RACAH FORM OF THE f-SHELL INTERACTION AND THE STABILITY OF f⁷ AND f¹⁴

1. Premises and conventions

- One atomic shell with l = 3, orbitals m = −3…3, and a common one-electron energy ε. Spin-orbit coupling, crystal field and hybridisation are left out.
- The interaction is the spherical Coulomb repulsion with Slater integrals F⁰, F², F⁴, F⁶ ≥ 0. Superscripts on F and E are labels, not powers. At least one of F², F⁴, F⁶ is positive.
- E³, defined in section 3, is positive.
- The ground term of fⁿ is the Hund term: largest S, then largest L. For n = 0, 1, 6, 7 there is one term of largest S, so the second rule is not used there.
- E(n) is the energy of that term. The addition energy is μ(n) = E(n+1) − E(n), and U_eff(n) = μ(n) − μ(n−1) = E(n+1) + E(n−1) − 2E(n).

2. The mean parallel-spin pair energy defines J

Let c_k(m,m') be the matrix element ⟨3m|C^k_q|3m'⟩ of the normalised spherical harmonic, with q = m − m'. In 3j symbols

c_k(m,m') = (−1)^m · 7 · (3 k 3; 0 0 0) · (3 k 3; −m q m').

Two electrons of parallel spin in m and m' have the diagonal energy U(m,m') − K(m,m'), where

U(m,m') = Σ_k F^k c_k(m,m) c_k(m',m')   (direct)
K(m,m') = Σ_k F^k c_k(m,m')²   (exchange).

Average this over the 42 ordered pairs m ≠ m'. Terms with m = m' cancel in U − K, so the sum may run over all m and m'.

- Direct part: Σ_m c_k(m,m) = 0 for k > 0, because a filled set of orbitals is spherical. What remains is 49F⁰.
- Exchange part: the squared 3j symbols sum to 1 over all m and m'. With a_k = (3 k 3; 0 0 0)² the sum is 49 Σ_k a_k F^k. Its k = 0 term is 7F⁰, since a₀ = 1/7.

The mean is therefore

[42F⁰ − 49(a₂F² + a₄F⁴ + a₆F⁶)]/42 = F⁰ − J,
J = J₂ + J₄ + J₆,  J_k = (7/6) a_k F^k.

Inserting the 3j symbols gives

J₂ = 2F²/45,  J₄ = F⁴/33,  J₆ = 50F⁶/(9·11·13).

3. The triplets of f²

For a pair coupled to orbital momentum L, the tensor-operator theorem for a scalar product gives

E(L) = Σ_k F^k (−1)^L · 49 a_k · {3 3 k; 3 3 L},

with a 6j symbol in braces. The k = 0 term equals F⁰. Antisymmetry pairs spin triplets with odd L, that is L = 5, 3, 1. Since 49a_kF^k = 42J_k,

E(L odd) = F⁰ − Σ_{k=2,4,6} g_k(L) J_k,  g_k(L) = 42 {3 3 k; 3 3 L}.

Racah's finite sum for the 6j symbols gives

term    g₂      g₄      g₆
³H      5/2     17/11   1/22
³F      1       1       1
³P      −9/2    −1      9/2

The middle row gives E(³F) = F⁰ − J. Subtract it from the other two:

E(³H) − E(³F) = −(3/2)J₂ − (6/11)J₄ + (21/22)J₆
E(³P) − E(³F) = (11/2)J₂ + 2J₄ − (7/2)J₆.

The first line is −9/33 times the second, coefficient by coefficient. Two parameters therefore describe all three triplets:

E⁰ = F⁰ − J
E³ = J₂/6 + 2J₄/33 − 7J₆/66

³H: E⁰ − 9E³   ³F: E⁰   ³P: E⁰ + 33E³.

Racah's parameter E¹ is defined by 9E¹ = 7(10F_2 + 33F_4 + 22·13 F_6), with F_2 = F²/15², F_4 = F⁴/33² and F_6 = [5/(33·13)]² F⁶. The three products in the bracket are J₂, J₄ and J₆, so

9E¹ = 7J.

4. Maximum-spin terms for n ≤ 7

With all spins parallel, every pair is a spin triplet. The interaction in this sector is

H = E⁰ n(n−1)/2 + E³ W,  W = Σ_pairs w,

where w has the eigenvalues −9, 0, 33 on pairs with L = 5, 3, 1. The eigenvalues of W are pure numbers, so every maximum-spin term has the energy E⁰ n(n−1)/2 plus a multiple of E³. (E(n) also contains nε.)

Let c(n) be this multiple for the Hund term. The determinant m = 3, 2, …, 4−n is the one polarised state with the largest M_L, namely n(7−n)/2. H conserves M_L, so the determinant is an eigenstate, and c(n) is the sum of the diagonal elements w(m,m') over its pairs.

n = 0, 1: there is no pair, c = 0.

n = 2: the pair {3,2} has M_L = 5, hence L = 5 and c(2) = −9.

n = 3: the pair {3,1} has M_L = 4, which again requires L = 5, so w(3,1) = −9. For {2,1}, lower the ³H state twice:

L₋{3,2} = √10 {3,1}
L₋{3,1} = √6 {2,1} + √12 {3,0}.

After normalisation, |L=5, M=3⟩ = √(1/3) {2,1} + √(2/3) {3,0}. The orthogonal combination has L = 3. Hence

w(2,1) = (1/3)(−9) + (2/3)·0 = −3
c(3) = −9 − 9 − 3 = −21.

n = 4 to 7 follow from hole symmetry.

(a) Over all pairs of the polarised shell, Σ w = 11·(−9) + 7·0 + 3·33 = 0. Thus c(7) = 0.

(b) The sum Σ_{m'≠m} w(m,m') is the field of a filled polarised shell on orbital m. It is rotationally invariant, hence independent of m, and by (a) it is zero.

(c) Split the shell into an occupied set A and an empty set B, with internal sums v(A) and v(B). By (b) the sum over cross pairs is −2v(A). By (a), v(A) + v(B) − 2v(A) = 0, so v(B) = v(A).

The reflection m → −m turns the empty set of the Hund determinant for n into the occupied set for 7−n. Therefore c(7−n) = c(n):

n       0    1    2    3     4     5    6    7
c(n)    0    0    −9   −21   −21   −9   0    0

5. Beyond half filling

Write n = 7 + k with 0 ≤ k ≤ 7. In the state of largest M_S all seven spin-up orbitals are full and k electrons have spin down.

- Up-up pairs give 21E⁰.
- Down-down pairs give E⁰ k(k−1)/2 + c(k)E³, as in section 4.
- For up-down pairs, the full up shell cannot change its state, so no spin-flip process acts. Its charge is spherical, so terms with k > 0 in the multipole expansion cancel. Each down electron gains 7F⁰.

With F⁰ = E⁰ + J, the last part is 7kF⁰ = 7kE⁰ + 7kJ = 7kE⁰ + 9kE¹. The coefficients of E⁰ add to

21 + 7k + k(k−1)/2 = (7+k)(6+k)/2 = n(n−1)/2.

For the whole shell,

E(n) = nε + E⁰ n(n−1)/2 + 9E¹ max(0, n−7) + c(n)E³,  c(n+7) = c(n).

For n = 14 the interaction energy is 91E⁰ + 63E¹ = 91F⁰ − 42J.

6. Addition energies and the jump

Let d(n) = c(n+1) − c(n). Then

μ(n) = ε + nE⁰ + d(n)E³   for n = 0…6
μ(n) = ε + nE⁰ + 9E¹ + d(n)E³   for n = 7…13

n mod 7   0    1    2     3    4    5    6
d         0    −9   −12   0    12   9    0

At half filling d(6) = d(7) = 0, so

U_eff(7) = E⁰ + 9E¹ = F⁰ − J + 7J = F⁰ + 6J.

Elsewhere U_eff(n) = E⁰ + u(n)E³, with u = −9, −3, 12, 12, −3, −9 for n = 1…6 and the same values for n = 8…13.

7. Sawtooth and stability

Consider a series of ions in which each step n → n+1 also lowers the level by δ: ε_n = ε₀ − nδ, at fixed Slater integrals. The energy to remove one f electron is R(n) = E(n−1) − E(n), taken at ε_n. Then

R(n+1) − R(n) = δ − U_eff(n),  n = 1…13.

Suppose that

E⁰ + 12E³ < δ < E⁰ + 9E¹.

This window is open: J₂/6 + 2J₄/33 ≤ J/6 gives 12E³ ≤ 2J < 7J = 9E¹. Within it, R rises at every step except 7 → 8, where it falls by E⁰ + 9E¹ − δ. Removal is thus hardest at f⁷ in the first half and at f¹⁴ in the second. The two teeth have the same shape:

R(n+7) = R(n) + 7(δ − E⁰) − 9E¹,  n = 1…7.

8. Illustration: a model Sm site for SmS and SmB₆

The site fluctuates between f⁵ (Sm³⁺, ⁶H) and f⁶ (Sm²⁺, ⁷F). The assumed parameters are F⁰ = 6 eV, F² = 10 eV, F⁴ = 7 eV and F⁶ = 5 eV. All numbers below belong to this model. From sections 2 and 3,

J = 0.851 eV,  E⁰ = 5.15 eV,  E¹ = 0.662 eV,  E³ = 0.0663 eV.

Measure energies from the Fermi level and assume that f⁵ and f⁶ are degenerate, μ(5) = 0. Since d(5) = 9, this fixes

ε = −5E⁰ − 9E³ = −26.3 eV.

The neighbouring charge states then lie at

f⁵ → f⁴: μ(4) = −U_eff(5) = −(E⁰ − 3E³) = −4.95 eV
f⁶ → f⁷: μ(6) = U_eff(6) = E⁰ − 9E³ = 4.55 eV.

Turning two f⁵ sites into f⁴ + f⁶ costs 4.95 eV. Turning two f⁶ sites into f⁵ + f⁷ costs 4.55 eV. Exchange between f⁵ and f⁶ costs nothing at μ(5) = 0. With the same parameters, an f⁷ site has

U_eff(7) = F⁰ + 6J = 11.1 eV,

which is 2.44 times U_eff(6).

The removal energy R(n), counted from R(1), is plotted for the series of section 7 with the same Slater integrals and δ = E⁰ + 3J/2 = 6.43 eV, a value chosen inside the stability window. The points are the full result at whole n, and the line, which only guides the eye between whole n, leaves out the E³ term. The points rise to f⁷, drop at f⁸ and rise again to f¹⁴, while the E³ term shifts them about the line in the same pattern in both halves.

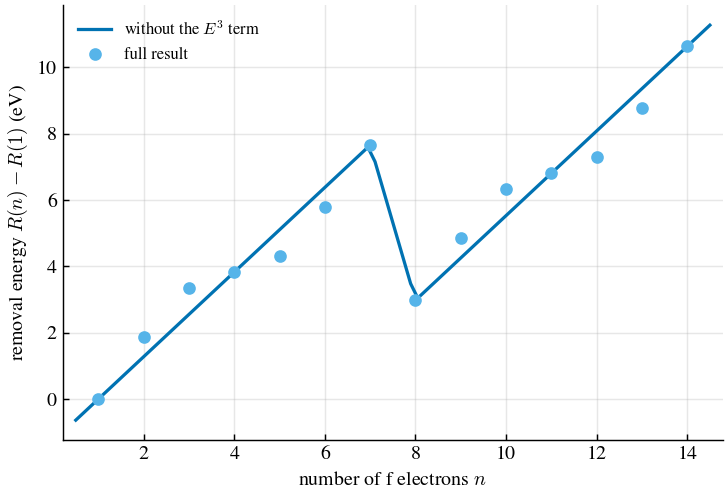

For the valence, keep the two Hund terms ⁶H and ⁷F of an isolated site in contact with the Fermi sea. Their degeneracies are 6·11 and 7·7. At equal energy their statistical weights are in this ratio, so the model valence is

v = 2 + 6·11/(6·11 + 7·7) = 2.57.